Redmond's recursion formula for equivalent electrons

1. Statement

Equivalent electrons are the electrons of one subshell. They share one radial function and one orbital angular momentum l, and in jj coupling one angular momentum j as well. Consider n such electrons, with n ≥ 2. The antisymmetric multiplets of n, n − 1 and n − 2 electrons are labelled a, a′ and a″. The a′ are called parents and the a″ grandparents. In jj coupling the labels contain the total angular momenta J, J′ and J″. In LS coupling they contain the pairs (S, L), (S′, L′) and (S″, L″). In both schemes they also contain any further index needed to distinguish multiplets with equal angular momenta.

Angular momenta are in units of ħ. The abbreviation [x, y, …] stands for the product (2x + 1)(2y + 1)…, and {j₁ j₂ j₃; j₄ j₅ j₆} is the 6j symbol with its two rows separated by a semicolon. The symbol δ(a₀,a′) is 1 when the two multiplets are the same and 0 otherwise.

Let |a′, j; J M⟩ be the state in which electrons 1 to n − 1 form the parent a′ and electron n is coupled to it to give total angular momentum J with projection M. A parent is called admissible for J if J′, j and J obey the triangle rule. The coefficients of fractional parentage (a′|}a) are defined by the expansion over admissible parents

|a M⟩ = Σ_a′ (a′|}a) |a′, j; J M⟩.   (1)

In LS coupling the definition is the same, with S′ and 1/2 coupled to S, and L′ and l coupled to L.

Theorem. Choose an admissible parent a₀, called the principal parent, with angular momentum J₀. Antisymmetrize the state |a₀, j; J M⟩ in all n electrons. If the result is not zero, normalize it with a positive factor and call it a, the state generated from a₀. Then for every admissible parent a′

n (a₀|}a)(a′|}a) = δ(a₀,a′) + (n − 1) Σ_a″ (−1)^(J₀+J′) [J₀, J′]^(1/2) {J″ j J′; J j J₀} (a″|}a₀)(a″|}a′).   (2)

In LS coupling, with a principal parent of spin S₀ and orbital angular momentum L₀, the corresponding formula is

n (a₀|}a)(a′|}a) = δ(a₀,a′) + (n − 1) Σ_a″ (−1)^(S₀+L₀+S′+L′) [S₀, L₀, S′, L′]^(1/2) {S″ 1/2 S′; S 1/2 S₀} {L″ l L′; L l L₀} (a″|}a₀)(a″|}a′).   (3)

Equations (2) and (3) are Redmond's formula. Their right sides are built from 6j symbols and from the coefficients for n − 1 electrons. Denote the right side of either equation by R(a₀,a′). Two further statements hold.

First, the antisymmetrized state vanishes if and only if R(a₀,a₀) = 0. Otherwise R(a₀,a₀) is positive, and

(a′|}a) = R(a₀,a′) / (n R(a₀,a₀))^(1/2).   (4)

Second, the number of independent antisymmetric n-electron multiplets with the given J, or the given S and L, is

N = (1/n) Σ_a′ R(a′,a′),   (5)

where the sum runs over the admissible parents.

2. Premises and conventions

The results hold under the following three premises. They are written for jj coupling; Step 7 of the proof carries them over to LS coupling.

Premise 1: the states. One electron has the 2j + 1 orthonormal states |j m⟩, where j is half an odd integer. The states of n numbered electrons lie in the n-fold product of this space. A physical state changes sign under each transposition P(i,k) of two electrons i and k. Every permutation of the electrons is a unitary operator. It commutes with the total angular momentum, because that is a sum in which all electrons enter alike.

Premise 2: the coupling. Angular momenta are coupled with the real Clebsch–Gordan coefficients ⟨j₁ m₁ j₂ m₂|J M⟩ of the Condon–Shortley convention. In (1) the parent stands first and the added electron second. Two standard results of angular momentum theory are used. Reversing the order of coupling, with each angular momentum remaining attached to its own subsystem, gives

|(j₁ j₂) J M⟩ = (−1)^(j₁+j₂−J) |(j₂ j₁) J M⟩.   (6)

The 6j symbol is defined by the overlap of two ways of coupling three angular momenta:

⟨((j₁ j₂)j₁₂, j₃) J M | (j₁, (j₂ j₃)j₂₃) J M⟩ = (−1)^(j₁+j₂+j₃+J) [j₁₂, j₂₃]^(1/2) {j₁ j₂ j₁₂; j₃ J j₂₃}.   (7)

The symbol is real and independent of M. It is unchanged by any permutation of its columns, and by the exchange of upper and lower entries in any two columns. It is zero if one of the four couplings in (7) violates the triangle rule.

Premise 3: the previous stage. Complete orthonormal sets of antisymmetric multiplets are given for n − 1 and for n − 2 electrons. They are related by

|a′ M′⟩ = Σ_a″ (a″|}a′) |a″, j; J′ M′⟩,   (8)

with real coefficients, taken as zero when J″, j and J′ violate the triangle rule. For n = 2 the grandparent is the empty subshell with J″ = 0, the parent is a single electron with J′ = j, and the one coefficient in (8) equals 1. Part B of Section 4 shows that the premise passes from each n to the next.

3. Proof

The plan is to show that R/n is the matrix of the antisymmetrizer between the states on the right of (1), and then to read the coefficients from one column of that matrix.

Step 1. The basis of coupled parents.

Let W be the space of n-electron states that are antisymmetric in electrons 1 to n − 1, with no condition on electron n. By Premise 3 the products |a′ M′⟩|j m⟩ form an orthonormal basis of W. The Clebsch–Gordan transformation is orthogonal, so the coupled states |a′, j; J M⟩ form an orthonormal basis of W too. Fix J and M and write

u(a′) = |a′, j; J M⟩.

A state that is antisymmetric in all n electrons is in particular antisymmetric in the first n − 1, so it lies in W. If it has angular momentum J and projection M, it is a combination of the u(a′). This establishes the expansion (1), and orthonormality gives

(a′|}a) = ⟨u(a′)|a M⟩.   (9)

Step 2. Reduction of the antisymmetrizer.

The antisymmetrizer of n electrons is

Aₙ = (1/n!) Σ_π sgn(π) π,   (10)

where π runs over all permutations and sgn(π) is the sign of π. Multiplying by a fixed permutation ρ rearranges the terms of the sum, so ρAₙ = sgn(ρ)Aₙ. Hence Aₙ turns any state into an antisymmetric one or into zero. It leaves an antisymmetric state unchanged, since each of the n! terms then returns that state. It follows that Aₙ² = Aₙ. The adjoint of π is its inverse, which has the same sign, so Aₙ is Hermitian. Thus Aₙ is the orthogonal projector onto the antisymmetric states.

By Premise 1, Aₙ commutes with the total angular momentum. It therefore preserves J and M, and by the Wigner–Eckart theorem for a scalar its matrix elements do not depend on M. Antisymmetrizing the members of a multiplet gives either a multiplet or zero.

Now sort the permutations by the place i to which they send n. Those with i = n are the permutations σ of the first n − 1 electrons. If i < n, the product P(i,n)π leaves n fixed, so π = P(i,n)σ for one uniquely determined σ, and sgn(π) = −sgn(σ). The sum of sgn(σ)σ over all σ is (n − 1)! Aₙ₋₁. Therefore

Aₙ = (1/n) (1 − Σ_i P(i,n)) Aₙ₋₁,   i = 1, …, n − 1.   (11)

On the states u(a′), which are already antisymmetric in the first n − 1 electrons, the factor Aₙ₋₁ acts as the identity.

Step 3. The n − 1 transpositions contribute equally.

For i < n − 1,

P(i,n) = P(i,n−1) P(n−1,n) P(i,n−1).

The operator P(i,n−1) is Hermitian and exchanges two electrons of the parent. It gives a factor −1 when it acts on the ket u(a′), and another factor −1 when it acts on the bra u(a₀). The two factors cancel, so P(i,n) has the same matrix elements between these states as P(n−1,n). With (11),

⟨u(a₀)|Aₙ|u(a′)⟩ = (1/n) (δ(a₀,a′) − (n − 1) ⟨u(a₀)|P(n−1,n)|u(a′)⟩).   (12)

What remains is the matrix element for the exchange of the last two electrons.

Step 4. Separating electron n − 1.

Insert (8) into the definition of u(a′). This gives

u(a′) = Σ_a″ (a″|}a′) v(a″,J′),   (13)

where

v(a″,J′) = Σ ⟨J″ M″ j m|J′ M′⟩ ⟨J′ M′ j m′|J M⟩ |a″ M″⟩ |j m⟩ₙ₋₁ |j m′⟩ₙ.   (14)

The sum in (14) runs over M″, m, M′ and m′, and the subscripts name the electrons. In v the grandparent is coupled first to electron n − 1, giving J′, and then to electron n, giving J.

The transposition P(n−1,n) replaces |j m⟩ₙ₋₁|j m′⟩ₙ by |j m⟩ₙ|j m′⟩ₙ₋₁. It leaves the grandparent and the Clebsch–Gordan coefficients as they are. Its result is therefore the state in which the grandparent is coupled first to electron n, giving J′, and then to electron n − 1, giving J. Different grandparents are orthogonal and are not affected by the transposition, so the matrix element between v(b″,J₀) and v(a″,J′) vanishes unless b″ = a″. For equal grandparents it is an overlap of two coupling orders.

Step 5. The overlap of the two coupling orders.

Take three subsystems with angular momenta K, p and q, each an integer or half an odd integer. The required overlap is

X = ⟨((K p)J₀, q) J M | ((K q)J′, p) J M⟩.

Apply (6) to the inner coupling of the left state and to the outer coupling of the right state:

|((K p)J₀, q) J M⟩ = (−1)^(K+p−J₀) |((p K)J₀, q) J M⟩,

|((K q)J′, p) J M⟩ = (−1)^(J′+p−J) |(p, (K q)J′) J M⟩.

The two states on the right are those of (7) with j₁ = p, j₂ = K and j₃ = q. Their overlap is (−1)^(p+K+q+J) [J₀, J′]^(1/2) {p K J₀; q J J′}. The three exponents add up to

(K + p − J₀) + (J′ + p − J) + (p + K + q + J) = (p + q + J₀ + J′) + 2(K + p − J₀).

The number K + p − J₀ is an integer, because K and p couple to J₀. The last term is thus even and drops out of the phase. Next exchange the first two columns of the 6j symbol, and then exchange the upper and lower entries in the second and third columns. The result is

X = (−1)^(p+q+J₀+J′) [J₀, J′]^(1/2) {K q J′; J p J₀}.   (15)

For the electrons, K = J″ and p = q = j. Since 2j is odd, (−1)^(p+q) = −1. Using (13) for both the bra and the ket, with the real coefficients of Premise 3,

⟨u(a₀)|P(n−1,n)|u(a′)⟩ = −Σ_a″ (−1)^(J₀+J′) [J₀, J′]^(1/2) {J″ j J′; J j J₀} (a″|}a₀)(a″|}a′).   (16)

The exponent J₀ + J′ is an integer, because J₀ and J′ are both integers or both half odd integers. When (16) is put into (12), its minus sign cancels the minus sign that came from the sign of the transposition. The bracket in (12) becomes the right side of (2):

⟨u(a₀)|Aₙ|u(a′)⟩ = R(a₀,a′)/n.   (17)

The matrix R is real, and it is symmetric because Aₙ is Hermitian.

Step 6. Normalization.

Since Aₙ is Hermitian and Aₙ² = Aₙ, the squared norm of the antisymmetrized state Aₙu(a₀) is

⟨u(a₀)|Aₙ²|u(a₀)⟩ = ⟨u(a₀)|Aₙ|u(a₀)⟩ = R(a₀,a₀)/n.

Hence R(a₀,a₀) cannot be negative, and it is zero if and only if the state vanishes. When it is positive, the normalized state is

|a M⟩ = (n/R(a₀,a₀))^(1/2) Aₙu(a₀).   (18)

Take the overlap with u(a′) and use (9) and (17):

(a′|}a) = (n/R(a₀,a₀))^(1/2) R(a₀,a′)/n = R(a₀,a′)/(n R(a₀,a₀))^(1/2).

This is (4). For a′ = a₀ it gives (a₀|}a) = (R(a₀,a₀)/n)^(1/2), so the phase chosen in (18) makes the coefficient of the principal parent positive. Multiplying the two expressions gives n (a₀|}a)(a′|}a) = R(a₀,a′), which is (2).

Step 7. LS coupling.

The one-electron space is now the product of a spin space with angular momentum 1/2 and an orbital space with integer l. Permutations commute with the total spin and with the total orbital angular momentum separately. Steps 1 to 3 and Step 6 then hold as written, with J and M replaced by S, L and their two projections.

In Step 4 each Clebsch–Gordan coefficient becomes a product of a spin coefficient and an orbital coefficient. The transposition exchanges both the spin states and the orbital states of the last two electrons. The sums over spin projections and over orbital projections separate, so the overlap is a product of two factors of the form (15). The spin factor has K = S″ and p = q = 1/2, and the orbital factor has K = L″ and p = q = l. Their product is

(−1)^(1+2l) (−1)^(S₀+L₀+S′+L′) [S₀, L₀, S′, L′]^(1/2) {S″ 1/2 S′; S 1/2 S₀} {L″ l L′; L l L₀}.   (19)

As l is an integer, (−1)^(1+2l) = −1. This sign cancels the minus sign in (12), as it did in jj coupling. Equation (17) follows with R equal to the right side of (3), and Step 6 completes the proof of (3).

4. Consequences

A. Counting the multiplets

The operator Aₙ maps the space spanned by the u(a′) into itself, because it preserves J and M and its images lie in W. By (17), R/n is therefore the matrix of an orthogonal projector. It obeys

R² = nR,

and each eigenvalue of R is 0 or n. The trace of a projector equals the dimension of its range. Here the range consists of the antisymmetric states with the given J and M, one for each multiplet. This proves (5).

Let a₁, …, a_N be a complete orthonormal set of these multiplets, with real coefficients. Writing the projector as the sum of the projectors on the individual states gives

R(a₀,a′) = n Σ_k (a₀|}a_k)(a′|}a_k),   k = 1, …, N.   (20)

If N = 1, the matrix R has rank one. Every principal parent with a nonzero diagonal element then generates the same state, up to sign.

For N > 1, equation (20) reduces to the single product in (2) when the set is chosen to contain the state a generated from a₀. To see this, let b be an antisymmetric state orthogonal to a. Then Aₙ|b M⟩ = |b M⟩, and so

(a₀|}b) = ⟨u(a₀)|Aₙ|b M⟩ = (R(a₀,a₀)/n)^(1/2) ⟨a M|b M⟩ = 0.

The generated state thus carries the whole parentage of a₀ at the given J.

B. Closing the recursion

Let a and b now be generated from two principal parents a₀ and b₀. From (17) and (18) their overlap is

⟨a M|b M⟩ = R(a₀,b₀)/(R(a₀,a₀) R(b₀,b₀))^(1/2).

They are orthogonal when R(a₀,b₀) = 0, and not otherwise. To obtain an orthonormal set, remove the first generated state from the projector. By (4), the operator Aₙ − |a M⟩⟨a M| has the matrix R₁/n, where

R₁(a′,b′) = R(a′,b′) − R(a′,a₀) R(a₀,b′)/R(a₀,a₀).   (21)

This is a real orthogonal projector of rank N − 1. If N > 1, its trace is positive, so it has a positive diagonal element. Applying (4) to that column of R₁ gives a normalized antisymmetric state orthogonal to a. After N such steps the remaining matrix is zero, and a complete orthonormal set with real coefficients has been found. Doing this for every J supplies Premise 3 for n + 1 electrons. By induction, the coefficients for the whole subshell follow from the one-electron state.

C. Two electrons

Set j₂ = 0 and j₁ = j₃ = j in (7). The two coupled states are then identical and their overlap is 1. With the symmetries of the 6j symbol this gives

{0 j j; J j j} = {j j J; j j 0} = (−1)^(2j+J)/(2j + 1).   (22)

For n = 2 one has J″ = 0 and J₀ = J′ = j, so (2) becomes

R = 1 + (−1)^(2j) (2j + 1) {0 j j; J j j} = 1 + (−1)^J.

By (5) there is one multiplet for each even J = 0, 2, …, 2j − 1, and none for odd J. By (4) each coefficient is 1. In LS coupling, (22) applied to the spin and orbital symbols of (3) gives R = 1 + (−1)^(S+L), so the allowed terms are those with even S + L.

D. Three electrons

For n = 3 the grandparent is a single electron, with J″ = j. The parents are labelled by their even angular momenta, and their coefficients (a″|}a′) are 1. The phase in (2) is +1 and the sum has one term:

R(J₀,J′) = δ(J₀,J′) + 2 [J₀, J′]^(1/2) {j j J′; J j J₀}.   (23)

The principal parent J₀ = 0 requires J = j. Equation (22) then gives

R(0,J′) = δ(0,J′) − 2 [J′]^(1/2)/(2j + 1),

and in particular R(0,0) = (2j − 1)/(2j + 1). This vanishes for j = 1/2, where the subshell has two one-electron states. For j ≥ 3/2, equation (4) gives

(0|}a) = ((2j − 1)/(3(2j + 1)))^(1/2),

(J′|}a) = −2 ([J′]/(3(2j − 1)(2j + 1)))^(1/2),   J′ = 2, 4, …, 2j − 1.   (24)

The sum of [J′] over these nonzero J′ is (2j − 1)(j + 1). The squares of the coefficients therefore add up to (2j − 1 + 4(j + 1))/(3(2j + 1)) = 1, as normalization requires.

As j grows, the coefficient of the principal parent J′ = 0 rises slowly toward 3^(−1/2), while those of J′ = 2 and 4 stay negative and shrink roughly as 1/j, because the remaining weight is shared among more and more parents. The plot shows these three coefficients from (24) for n = 3 and J = j, starting at j = 5/2, where they are the only ones. The curves are drawn continuously, but only half odd integer values of j describe a subshell.

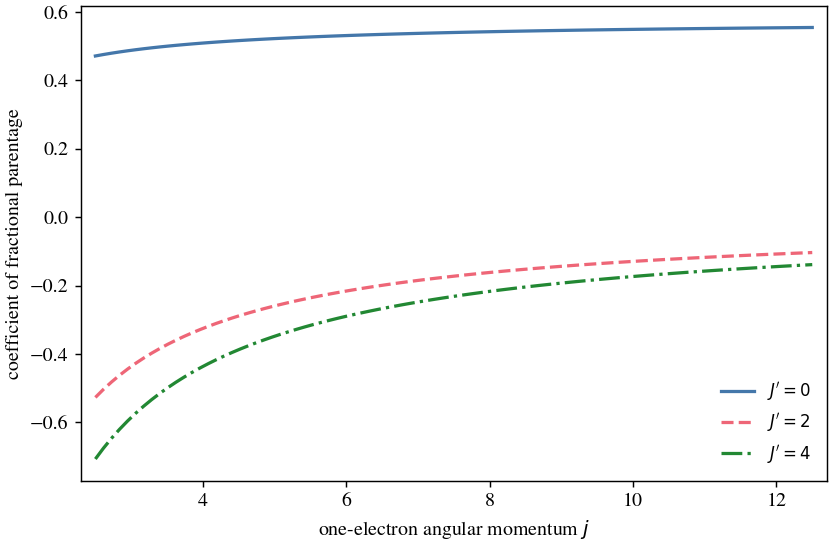

E. Pair operators for three electrons

Let G = g₁₂ + g₁₃ + g₂₃, where g is a rotationally invariant two-electron operator within the subshell, symmetric in its two electrons. Each even J′ occurs once for a pair, so g has a single eigenvalue g(J′) on that multiplet. In an antisymmetric state the three pairs have equal expectation values. The states u(J′) are orthonormal eigenstates of g₁₂, and (1) gives

⟨G⟩ = 3 Σ_J′ (J′|}a)² g(J′).   (25)

Choose for g the squared angular momentum of the pair, with g(J′) = J′(J′ + 1). The sum of the three squared pair angular momenta contains each one-electron square twice and each scalar product of two different electrons twice. The square of the total angular momentum contains each one-electron square once and each scalar product twice. Their difference is the sum of the three one-electron squares, which is 3j(j + 1). Hence

3 Σ_J′ (J′|}a)² J′(J′ + 1) = J(J + 1) + 3j(j + 1).   (26)

This condition on the coefficients has been obtained without 6j symbols.

5. Illustration: the (5/2)³ subshell

Take j = 5/2 and n = 3. By part C of Section 4 the parents have J′ = 0, 2 and 4. Adding the third electron gives J = 5/2 from J′ = 0, the values J = 1/2 to 9/2 from J′ = 2, and the values J = 3/2 to 13/2 from J′ = 4. The table lists the symbol w = {5/2 5/2 J′; J 5/2 J₀} and the element R(J₀,J′) from (23) for all admissible parents. Since R is symmetric, the entries with J₀ ≤ J′ suffice.

J      J₀   J′   w           R(J₀,J′)
1/2    2    2    -0.10000    0
3/2    2    2    0.11429     2.1429
3/2    2    4    -0.10102    -1.3553
3/2    4    4    -0.00794    0.8571
5/2    0    0    -0.16667    0.6667
5/2    0    2    -0.16667    -0.7454
5/2    0    4    -0.16667    -1.0000
5/2    2    2    -0.01667    0.8333
5/2    2    4    0.08333     1.1180
5/2    4    4    0.02778     1.5000
7/2    2    2    -0.10000    0
7/2    2    4    0           0
7/2    4    4    -0.05556    0
9/2    2    2    -0.03571    0.6429
9/2    2    4    -0.09175    -1.2310
9/2    4    4    0.07540     2.3571
11/2   4    4    -0.05556    0
13/2   4    4    -0.05556    0

The allowed levels. The diagonal elements add up to 3 for each of J = 3/2, 5/2 and 9/2. By (5), each of these values occurs once. For J = 1/2, 7/2, 11/2 and 13/2 the matrix R is zero, and antisymmetrization annihilates every coupled state.

Counting Slater determinants gives the same list. The numbers of ways to choose three different values of m with sum M = 9/2, 7/2, 5/2, 3/2 and 1/2 are 1, 1, 2, 3 and 3, and no larger M is possible. The number of multiplets with a given J is the count at M = J minus the count at M = J + 1. It is 1 for J = 9/2, 5/2 and 3/2, and 0 for the other values.

The coefficients. Take the principal parents J₀ = 2 for J = 3/2, J₀ = 0 for J = 5/2, and J₀ = 4 for J = 9/2. For J = 5/2, equation (4) divides the elements R(0,0), R(0,2) and R(0,4) by (3R(0,0))^(1/2) = 1.4142. The results agree with the closed form (24). For J = 3/2 and J = 9/2 the divisors are 2.5355 and 2.6592. In the following table a dash marks a parent that is not admissible.

J     J₀   (0|}a)    (2|}a)     (4|}a)
3/2   2    –         0.8452     -0.5345
5/2   0    0.4714    -0.5270    -0.7071
9/2   4    –         -0.4629    0.8864

Each row has unit norm. Because N = 1 for each level, another choice of principal parent reproduces the same row up to an overall sign.

The magnitudes from the pair rule. The levels J = 3/2 and 9/2 each have the two parents J′ = 2 and 4. Write z = (2|}a)², so that (4|}a)² = 1 − z. Equation (26) becomes

3 (6z + 20(1 − z)) = J(J + 1) + 3j(j + 1).

The right side is 30 for J = 3/2 and 51 for J = 9/2. Solving gives z = 0.7143 and z = 0.2143, which are the squares of the tabulated coefficients (2|}a).

The signs from a determinant. The state with J = M = 9/2 is the single normalized determinant with m = 5/2, 3/2 and 1/2. Let D(m₁,m₂) be the normalized determinant of electrons 1 and 2, and let |m⟩₃ be a state of electron 3. Expanding with respect to electron 3 gives

|a, M = 9/2⟩ = 3^(−1/2) (D(5/2,3/2)|1/2⟩₃ − D(5/2,1/2)|3/2⟩₃ + D(3/2,1/2)|5/2⟩₃).

By (6), the overlap of D(m₁,m₂) with a pair state of even J′ is 2^(1/2) ⟨j m₁ j m₂|J′ M′⟩, where M′ = m₁ + m₂. Equation (9) then gives

(J′|}a) = (2/3)^(1/2) Σ ± ⟨j m₁ j m₂|J′ M′⟩ ⟨J′ M′ j m₃|9/2 9/2⟩,

where the sum runs over the three terms of the expansion, with their signs, and m₃ is the projection of electron 3. For J′ = 2 the first two terms vanish because M′ > 2, and the third gives -0.4629. For J′ = 4 the three terms add up to 0.8864. Both values agree in magnitude and sign with the coefficients that Redmond's formula gives for the J = 9/2 level generated from J₀ = 4.